\section*{The point-load assumption in Boussinesq's solution}

I want to know how far from an indenter I must be before its load can be treated as a point force. The other premises stay in place throughout: a homogeneous, isotropic, linearly elastic half-space $z\ge 0$ in static equilibrium, with no body forces, no shear traction on the surface, and displacements that vanish at infinity. Young's modulus is $E$, Poisson's ratio is $\nu$, and $\mu=E/[2(1+\nu)]$. The $z$ axis points into the solid, tension is positive, and a load $P>0$ presses inward. I write $r$ for the distance from the axis, $R=\sqrt{r^2+z^2}$, and $c=\cos\theta=z/R$.

\subsection*{Where the assumption enters}

I take one axisymmetric harmonic potential $\Phi$ of Papkovich--Neuber type, with subscripts on $\Phi$ denoting derivatives, and set
\begin{equation}\label{eq:disp}
2\mu u_r=-(1-2\nu)\Phi_r-z\Phi_{rz},\qquad
2\mu u_z=2(1-\nu)\Phi_z-z\Phi_{zz}.
\end{equation}
Then $2\mu\,\nabla\cdot\mathbf u=2(1-2\nu)\Phi_{zz}$ and $2\mu\nabla^2\mathbf u=-2\nabla\Phi_{zz}$, so Navier's equation $(1-2\nu)\nabla^2\mathbf u+\nabla(\nabla\cdot\mathbf u)=0$ is satisfied. Hooke's law gives
\begin{equation}\label{eq:stress}
\sigma_{zz}=\Phi_{zz}-z\Phi_{zzz},\qquad \sigma_{rz}=-z\Phi_{rzz}.
\end{equation}
The shear traction vanishes at $z=0$, and a surface pressure $p$ requires $\Phi_{zz}=-p$ there. This is a Neumann problem for the harmonic function $\Phi_z$. Its Green's function is $1/(2\pi R')$, where $R'$ is the distance from the surface point $\boldsymbol\rho$ to the field point. Integrating once in $z$, I obtain
\begin{equation}\label{eq:green}
\Phi_z=\frac{1}{2\pi}\int\frac{p(\rho)}{R'}\,d^2\rho,\qquad
\Phi=\frac{1}{2\pi}\int p(\rho)\ln\frac{R'+z}{\ell}\,d^2\rho,
\end{equation}
with an arbitrary length $\ell$ that drops out of the fields.

The assumption enters at the next step. Putting $p=P\,\delta^2(\boldsymbol\rho)$ replaces $R'$ by $R$ and gives $\Phi^0=(P/2\pi)\ln[(R+z)/\ell]$. Equations \eqref{eq:disp} and \eqref{eq:stress} then yield Boussinesq's result,
\begin{equation}\label{eq:bous}
\begin{gathered}
\sigma_{zz}^0=-\frac{3Pz^3}{2\pi R^5},\qquad
u_z^0(r,0)=\frac{(1-\nu^2)P}{\pi Er},\\
u_r^0(r,0)=-\frac{(1-2\nu)(1+\nu)P}{2\pi Er}.
\end{gathered}
\end{equation}
For $\nu<1/2$ the surface moves toward the axis.

\subsection*{The first correction}

I now spread the same load over a disc of radius $a$, with a continuous axisymmetric pressure $p\ge0$, and define its moments
\begin{equation}
m_{2n}=\frac1P\int\rho^{2n}p(\rho)\,d^2\rho\le a^{2n}.
\end{equation}
For a fixed direction of $\boldsymbol\rho$, regarded as a function of complex $\rho$, the distance $R'$ is analytic with positive real part in $|\rho|<R$. The Taylor series of the kernels in \eqref{eq:green} can therefore be integrated term by term when $R>a$.

Odd orders vanish by symmetry, and the pressure-weighted mean of $\rho_i\rho_j$ is $m_2\delta_{ij}/2$. The second-order term is thus $(m_2/4)\nabla_\perp^2\Phi^0$, where $\nabla_\perp^2$ is the Laplacian in the surface coordinates. Since $\Phi^0$ is harmonic, $\nabla_\perp^2\Phi^0=-\Phi^0_{zz}$, and
\begin{equation}\label{eq:dphi}
\Phi=\Phi^0+\frac{Pm_2}{8\pi}\frac{z}{R^3}+O\!\left(\frac{Pa^4}{R^4}\right).
\end{equation}
Inserting the new term in \eqref{eq:disp} gives the displacement corrections
\begin{equation}\label{eq:du}
\begin{aligned}
\delta u_z&=\frac{Pm_2}{16\pi\mu R^3}\left[2(1-\nu)(1-3c^2)+9c^2-15c^4\right],\\
\delta u_r&=\frac{Pm_2}{16\pi\mu R^3}\,c\sin\theta\left[6(1-\nu)-15c^2\right],
\end{aligned}
\end{equation}
and \eqref{eq:stress} gives
\begin{equation}\label{eq:dsig}
\sigma_{zz}=\sigma_{zz}^0\left[1+\frac{5m_2}{4R^2}\,(5-7c^2)+O\!\left(\frac{a^4}{R^4}\right)\right].
\end{equation}
At this order the pressure profile enters through the single number $m_2$. The stress correction changes sign on the cone $c^2=5/7$, that is, at $\theta=32.3^\circ$. Spreading the load weakens the compression inside this cone and strengthens it outside.

\subsection*{All orders on the surface}

At $z=0$ and $r>a$ I can write $R'=r\,|1-te^{i\varphi}|$, with $t=\rho/r<1$ and $\varphi$ the angle between source and field point. To average $1/R'$ over $\varphi$, I multiply the binomial series of $(1-te^{i\varphi})^{-1/2}$ by its complex conjugate and keep the products of equal powers. This gives
\begin{equation}\label{eq:series}
\frac{u_z(r,0)}{u_z^0(r,0)}
=\sum_{n=0}^\infty\left[\frac{1}{4^n}\binom{2n}{n}\right]^2\frac{m_{2n}}{r^{2n}}
=1+\frac{m_2}{4r^2}+\Delta ,
\end{equation}
whose second term agrees with \eqref{eq:du} at $c=0$. The coefficients are positive and decreasing, and $m_{2n}\le m_4a^{2n-4}$ for $n\ge2$. Comparison with a geometric series bounds the remainder:
\begin{equation}\label{eq:bound}
\left(\frac{3}{8}\right)^2\frac{m_4}{r^4}\le\Delta\le\left(\frac{3}{8}\right)^2\frac{m_4}{r^4}\,\frac{1}{1-a^2/r^2}.
\end{equation}
So the point load underestimates the surface depression everywhere outside the contact.

The radial displacement behaves differently. On the surface the kernel of $\Phi$ is $\ln(r/\ell)+\ln|1-te^{i\varphi}|$, and
\begin{equation}
\ln|1-te^{i\varphi}|=-\sum_{n=1}^\infty\frac{t^n\cos n\varphi}{n}
\end{equation}
averages to zero. Hence $\Phi(r,0)=\Phi^0(r,0)$ for $r>a$, and by \eqref{eq:disp} the surface value of $u_r$ in \eqref{eq:bous} receives no correction at any order outside the contact.

\subsection*{A spherical tip}

To fix $p$ I take a tip of radius $b$ and use Hertz's solution. Its premises are frictionless contact without adhesion, two isotropic linearly elastic bodies, and $a\ll b$. It gives
\begin{equation}\label{eq:hertz}
p=\frac{3P}{2\pi a^2}\sqrt{1-\frac{\rho^2}{a^2}},\qquad
a^3=\frac{3Pb}{4E^*},\qquad
\frac1{E^*}=\frac1{M_s}+\frac1{M_t},
\end{equation}
where $M_s$ and $M_t$ are the values of $E/(1-\nu^2)$ for substrate and tip. The moments are $m_2=2a^2/5$ and $m_4=4a^2m_2/7$.

I measure the error of the point load by $\varepsilon_u=u_z/u_z^0-1$ on the surface at $r=d$, and by $\varepsilon_\sigma=\sigma_{zz}/\sigma_{zz}^0-1$ on the axis at $z=d$. With $s=a/d<1$, equations \eqref{eq:series} and \eqref{eq:dsig} give the first corrections
\begin{equation}\label{eq:first}
\varepsilon_u^{(1)}=\frac{s^2}{10},\qquad \varepsilon_\sigma^{(1)}=-s^2 .
\end{equation}
Off the axis the relative stress correction is $(5-7c^2)a^2/(2R^2)$. It rises to $5a^2/(2R^2)$ toward the surface, where $\sigma_{zz}^0$ itself vanishes as $c^3$.

For comparison, superposing \eqref{eq:bous} over the pressure \eqref{eq:hertz} without expanding gives
\begin{equation}\label{eq:full}
\varepsilon_u=\frac{3}{4s^3}\left[(2s^2-1)\arcsin s+s\sqrt{1-s^2}\right]-1,\qquad
\varepsilon_\sigma=-\frac{s^2}{1+s^2}.
\end{equation}
The first expression expands as $s^2/10+(3/8)^2m_4/d^4+\dots$, in agreement with \eqref{eq:series} and \eqref{eq:bound}. The second differs from $-s^2$ by $s^4/(1+s^2)$.

\subsection*{Size for a diamond tip on a silica-like substrate}

In place of fused silica I use a model oxide glass with the assumed values $E=70$ GPa and $\nu=0.2$, so the numbers below belong to this model. The load is $P=5$ mN and the tip radius is $b=20\,\mu$m.

For diamond I take the compiled values $C_{11}=1079$ GPa, $C_{12}=124$ GPa and $C_{44}=578$ GPa (Ioffe Institute). I model the tip as isotropic, with the Voigt-averaged bulk and shear moduli
\begin{equation}
\begin{gathered}
\kappa=\frac{C_{11}+2C_{12}}{3},\qquad
G=\frac{C_{11}-C_{12}+3C_{44}}{5},\\
M_t=\frac{4G(3\kappa+G)}{3\kappa+4G}.
\end{gathered}
\end{equation}
Then $M_t=1153$ GPa, $M_s=72.9$ GPa and $E^*=68.6$ GPa. The contact radius is $a=1.03\,\mu$m, so $a/b=0.052$. Equations \eqref{eq:first} and \eqref{eq:full} give the following errors, in percent.

\begin{center}
\begin{tabular}{ccccc}
\hline
$d$ ($\mu$m) & $\varepsilon_u^{(1)}$ & $\varepsilon_u$ & $\varepsilon_\sigma^{(1)}$ & $\varepsilon_\sigma$\\
\hline
2 & $2.65$ & $2.91$ & $-26.5$ & $-21.0$\\
5 & $0.425$ & $0.430$ & $-4.25$ & $-4.07$\\
10 & $0.106$ & $0.107$ & $-1.06$ & $-1.05$\\
20 & $0.0265$ & $0.0266$ & $-0.265$ & $-0.265$\\
\hline
\end{tabular}
\end{center}

At $d=5\,\mu$m the point load gives a surface depression of $4.37$ nm, to which the first correction adds $18.5$ pm. The radial displacement there is $-1.64$ nm, with no correction. At the same distance along the axis the point-load stress is $-95.5$ MPa, and the first correction is $+4.05$ MPa.

Both first corrections scale as $a^2\propto(Pb/E^*)^{2/3}$ relative to the point-load fields. Compared with a rigid tip, the compliance of the diamond multiplies them by $(1+M_s/M_t)^{2/3}=1.042$.

The magnitudes of $\varepsilon_u$ and $\varepsilon_\sigma$ decrease monotonically with $d$, so a tolerance fixes one distance for each. For a tolerance of $1$\,\%, equation \eqref{eq:full} lets me use the point-load depression beyond $r=3.21\,a=3.31\,\mu$m, and the point-load axial stress below a depth $z=9.95\,a=10.3\,\mu$m. For a given tip and substrate, both distances grow as $P^{1/3}$.

The error in the axial stress stays above the error in the surface depression, so it meets the 1\,\% line only at $d=10.3\,\mu$m, against $d=3.31\,\mu$m for the depression. I plot the magnitudes of the full errors \eqref{eq:full} and of the first corrections \eqref{eq:first} against $d$, for $P=5$ mN and $b=20\,\mu$m, which give $a=1.03\,\mu$m. Close to the contact the first correction overstates the stress error and understates the depression error, but each pair of curves has nearly merged by the time it reaches the tolerance.

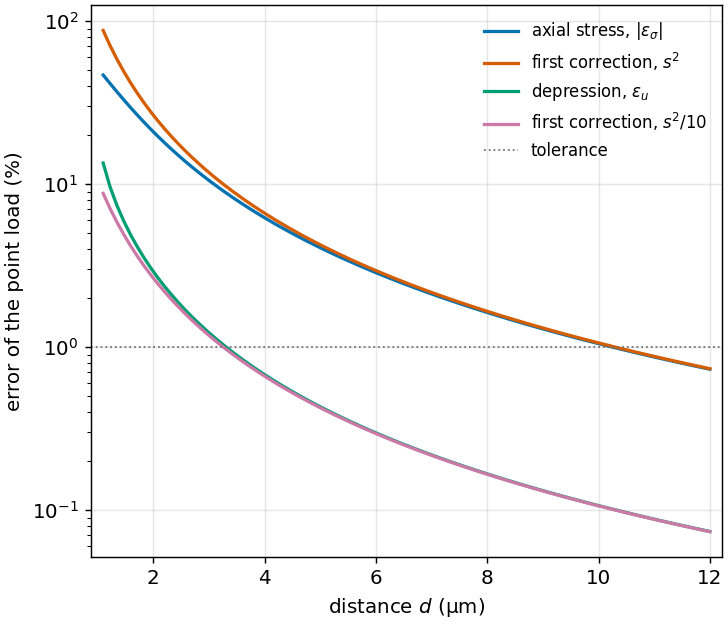

